Maximum-rate analysis of a serial surface mechanism

Carbon monoxide is hydrogenated to methanol by adding four hydrogen atoms one after another. Each addition has its own transition state, and each transition state sets a ceiling on the turnover rate. This guide derives the four ceilings and combines them into the rate. At each "Predict" line, cover the text below it and write down your answer first.

1. Premises and conventions

The overall reaction is CO + 2 H₂ ⇌ CH₃OH. The adsorbed carbon species are numbered by the hydrogen atoms they have gained:

I₀ = CO, I₁ = HCO, I₂ = H₂CO, I₃ = H₃CO, I₄ = CH₃OH.

Step i, with i = 1 to 4, is

I_(i−1)* + H* ⇌ I_i* + *

where * is an empty site and X* is an adsorbed species X. The premises are these.

(a) The surface has one kind of site, and each adsorbate occupies one site. The mean-field approximation holds: a rate is a rate constant times a product of coverages. Rate constants do not depend on coverage.

(b) Adsorption of CO, H₂ and CH₃OH is equilibrated. The four hydrogenation steps have finite rates.

(c) The surface is in a steady state. Each hydrogenation step runs once per methanol molecule formed, so its stoichiometric number is one and its net rate equals the turnover rate r.

(d) Transition-state theory holds with a transmission coefficient of one. Rates are counted per site, with one pair of neighbouring sites per site.

Gas activities a are fugacities divided by 1 bar. The fraction of empty sites is θ_*. For a species X* the reduced coverage is θ_X/θ_*, and the standard state of an adsorbate is a reduced coverage of one. Write u_i for the reduced coverage of I_i and y for that of hydrogen.

Each side of a step involves two sites, and so does its transition state. Call this number m, so that m = 2 here. Keeping the letter shows where the site count enters.

2. What adsorption equilibrium fixes

Let K_CO, K_H and K_M be the equilibrium constants of

CO + * ⇌ CO*
½ H₂ + * ⇌ H*
CH₃OH + * ⇌ CH₃OH*

Premise (b) then gives

u₀ = K_CO a_CO
y = K_H a_H₂^(1/2)
u₄ = K_M a_M

where a_M is the activity of methanol gas. Both ends of the chain are now fixed by the gas. The unknowns are u₁, u₂, u₃, θ_* and r.

3. The rate of one step

Let k_i be the forward rate constant of step i and K_i its equilibrium constant. The reverse rate constant is k_i/K_i. The forward rate is k_i θ(I_(i−1)) θ_H, and the reverse rate is (k_i/K_i) θ(I_i) θ_*. Writing each coverage as a reduced coverage times θ_* gives

r = k_i θ_*^m (u_(i−1) y − u_i/K_i).   (1)

Predict: the four equations (1) share the same r. Which change of variable would turn each bracket into a plain difference, so that adding the equations removes the unknown coverages?

Divide each reduced coverage by the value it would take, per unit of u₀, if all steps before it were equilibrated. Define

B₀ = 1, B_i = K₁K₂…K_i y^i, z_i = u_i/B_i.

Since B_i = B_(i−1) K_i y, the two terms in the bracket are

u_(i−1) y = B_(i−1) y z_(i−1)
u_i/K_i = B_(i−1) y z_i

and equation (1) becomes

r = k_i y B_(i−1) θ_*^m (z_(i−1) − z_i).   (2)

An equilibrated step has z_(i−1) = z_i. The variable z therefore falls along the chain in the way a potential falls along resistors in series.

4. The maximum rate of a step

Define

r_max,i = k_i y B_(i−1) z₀.   (3)

Equation (2) then reads

r = r_max,i θ_*^m (z_(i−1) − z_i)/z₀.   (4)

Predict: suppose the other three steps were equilibrated. How much of the total drop in z would fall across step i?

All of it. In that case z_(i−1) = z₀ and z_i = z₄, and the forward part of equation (4) is r_max,i θ_*^m. So r_max,i is the forward rate of step i with all other steps equilibrated, evaluated at θ_* = 1.

Next, express r_max,i through the transition state. Transition-state theory gives k_i = (k_B T/h) K_i‡, where K_i‡ is the equilibrium constant for forming transition state i from I_(i−1)* + H*. Insert this, y = K_H a_H₂^(1/2) and z₀ = K_CO a_CO into (3):

r_max,i = (k_B T/h) [K_i‡ K_CO K₁…K_(i−1) K_H^i] a_CO a_H₂^(i/2).

The bracket is a product of equilibrium constants, so it belongs to the sum of the corresponding reactions. These are one CO adsorption, i adsorptions of a hydrogen atom, steps 1 to i−1, and the formation of the transition state. The sites consumed are 1 + i − (i−1) = 2 = m. The sum is

CO + (i/2) H₂ + m * ⇌ TS_i

with equilibrium constant K_TS,i. Hence

r_max,i = (k_B T/h) K_TS,i a_CO a_H₂^(i/2), with K_TS,i = exp(−G_TS,i/(k_B T)).   (5)

Here G_TS,i is the standard free energy of transition state i relative to gas and empty sites. The free energies of the intermediates have cancelled from r_max,i.

5. Adding the steps

Divide equation (4) by r_max,i θ_*^m and sum over the four steps:

(r/θ_*^m) Σ_i 1/r_max,i = [(z₀−z₁) + (z₁−z₂) + (z₂−z₃) + (z₃−z₄)]/z₀ = 1 − z₄/z₀.

Predict: the ratio z₄/z₀ contains gas activities and equilibrium constants. Which familiar quantity must it be?

Write it out:

z₄/z₀ = K_M a_M/(K₁K₂K₃K₄ K_H⁴ a_H₂² K_CO a_CO).

The overall reaction is one CO adsorption, four hydrogen-atom adsorptions, steps 1 to 4 and one methanol desorption. Its equilibrium constant is therefore K = K_CO K_H⁴ K₁K₂K₃K₄/K_M. With the activity quotient Q = a_M/(a_CO a_H₂²), the ratio is Q/K. The result is

r = θ_*^m (1 − Q/K) / Σ_j (1/r_max,j).   (6)

The reciprocals of the maximum rates add like resistances.

Predict: what changes if step i needs its own number of sites m_i?

The factor θ_*^(m_i) then stays with its step. Dividing by r_max,i θ_*^(m_i) before summing gives

r = (1 − Q/K) / Σ_j [1/(r_max,j θ_*^(m_j))].

A common factor θ_*^m can be taken out when all the m_j are equal, as they are here.

6. The bound

Let r_min be the smallest of the four maximum rates, and let Q < K, so that the net reaction runs forward. The sum in (6) contains the term 1/r_min, and its other terms are positive. None of its four terms exceeds 1/r_min. The sum therefore lies between 1/r_min and 4/r_min, and

θ_*^m (1 − Q/K) r_min/4 ≤ r ≤ θ_*^m (1 − Q/K) r_min ≤ r_min.   (7)

The last inequality follows from θ_* ≤ 1 and 0 ≤ Q/K < 1. The bound r ≤ r_min needs no coverage at all: gas activities, temperature and transition-state free energies suffice.

7. Degree of rate control

The degree of rate control of step i is X_RC,i = ∂ln r/∂ln k_i, taken with all equilibrium constants and all other forward rate constants fixed. The forward and reverse rate constants of step i thus change by the same factor.

Predict: which of the four maximum rates respond to this change?

By (3), r_max,i is proportional to k_i, and the other three contain k_i nowhere. At fixed θ_*, differentiate the logarithm of (6):

X_RC,i = −∂ln(Σ_j 1/r_max,j)/∂ln r_max,i = (1/r_max,i) / Σ_j (1/r_max,j).   (8)

These four numbers are positive and add up to one. Each is the share of its step in the total resistance. By (4) and (6) it is also the share of its step in the total drop of z.

8. The empty sites

The condition "at fixed θ_*" can be removed, because the same analysis yields the coverages. Let S_i = X_RC,1 + … + X_RC,i, with the values from (8). The drop of z up to species i is the fraction S_i of the total drop, so

z_i/z₀ = 1 − (1 − Q/K) S_i.

Let e_i = B_i z₀ be the reduced coverage that I_i would have in equilibrium with the reactant gases. If G_i is the standard free energy of I_i* relative to CO, (i/2) H₂ and one empty site, then

e_i = exp(−G_i/(k_B T)) a_CO a_H₂^(i/2)
u_i = e_i [1 − (1 − Q/K) S_i].   (9)

All site fractions add up to one, which gives

θ_* = 1/(1 + y + u₀ + u₁ + u₂ + u₃ + u₄).   (10)

Equations (5), (6), (9) and (10) give the steady state in closed form.

Predict: if step 4 becomes faster, does θ_* rise or fall?

Raising r_max,4 lowers the total resistance, so the shares of steps 1 to 3 grow. For i ≤ 3, ∂S_i/∂ln k₄ = X_RC,4 S_i. By (9) u₁, u₂ and u₃ fall, while u₀, u₄ and y stay fixed by the gas. By (10) θ_* rises:

∂ln θ_*/∂ln k₄ = θ_* (1 − Q/K) X_RC,4 (e₁S₁ + e₂S₂ + e₃S₃).

The rate contains θ_*^m, so the degree of rate control with free coverages is

X_free,4 = X_RC,4 [1 + m θ_* (1 − Q/K)(e₁S₁ + e₂S₂ + e₃S₃)].   (11)

9. Numerical illustration: a model of Cu(211)

Take T = 500 K and gas activities a_CO = 10, a_H₂ = 20 and a_M = 5. All free energies below are assumed parameters of a model Cu(211) surface obeying premises (a) to (d), so the resulting rates belong to the model.

The assumed standard free energy of the overall reaction is 0.20 eV. It gives K = 0.00964. The activities give Q = 0.00125, so 1 − Q/K = 0.870.

The assumed transition-state free energies are

G_TS,1 = 1.40 eV (forms HCO)
G_TS,2 = 1.45 eV (forms H₂CO)
G_TS,3 = 1.45 eV (forms H₃CO)
G_TS,4 = 1.50 eV (forms CH₃OH)

Predict: transition state 4 is the highest in standard free energy. Does step 4 have the smallest maximum rate?

With k_B T/h = 1.04 × 10¹³ s⁻¹, equations (5) and (8) give

Step 1: r_max = 3.61 s⁻¹, X_RC = 0.503
Step 2: r_max = 5.05 s⁻¹, X_RC = 0.359
Step 3: r_max = 22.6 s⁻¹, X_RC = 0.0803
Step 4: r_max = 31.7 s⁻¹, X_RC = 0.0573

Step 4 has the largest maximum rate, and step 1 has the smallest. Compared with step 1, the higher free energy of transition state 4 costs a factor of 10.2. Its three additional hydrogen atoms bring a factor a_H₂^(3/2) = 89.4, which outweighs the cost.

The plot below shows the four maximum rates against the hydrogen activity at T = 500 K and a_CO = 10, together with 1/Σ_j (1/r_max,j), which stays below all four. The smallest maximum rate belongs to step 4 up to a_H₂ = 3.19, then to step 2 up to a_H₂ = 10.2, and to step 1 at higher activities. The vertical line marks the activity of this example, where step 1 is the smallest.

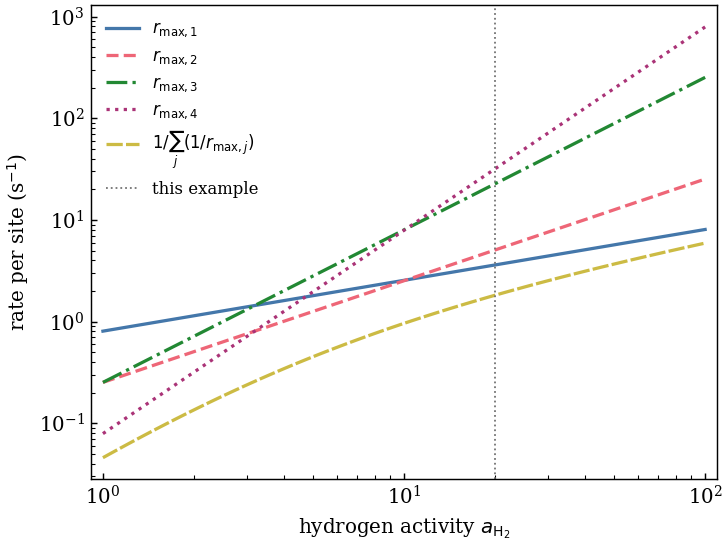

The bound is therefore r ≤ 3.61 s⁻¹. Equation (6) without the factor θ_*^m gives 1.58 s⁻¹.

The coverages need further assumed standard free energies, each relative to gas and an empty site:

CO*: 0.10 eV
H*: 0.15 eV
HCO*: 0.90 eV
H₂CO*: 0.80 eV
H₃CO*: 0.25 eV
CH₃OH*, relative to methanol gas: 0.35 eV

The reduced coverages are then y = 0.138 for hydrogen, u₀ = 0.982 for CO and u₃ = 0.485 for H₃CO. The other three add up to 0.00148. Equation (10) gives θ_* = 0.384, and with m = 2 the turnover rate is

r = θ_*² × 1.58 s⁻¹ = 0.233 s⁻¹,

which is 0.0645 times the bound.

Finally, compare the two degrees of rate control of step 4. At fixed θ_* it is 0.0573. Equation (11) gives 0.155, more than twice as much, because a faster step 4 also removes H₃CO* and frees sites for all four steps.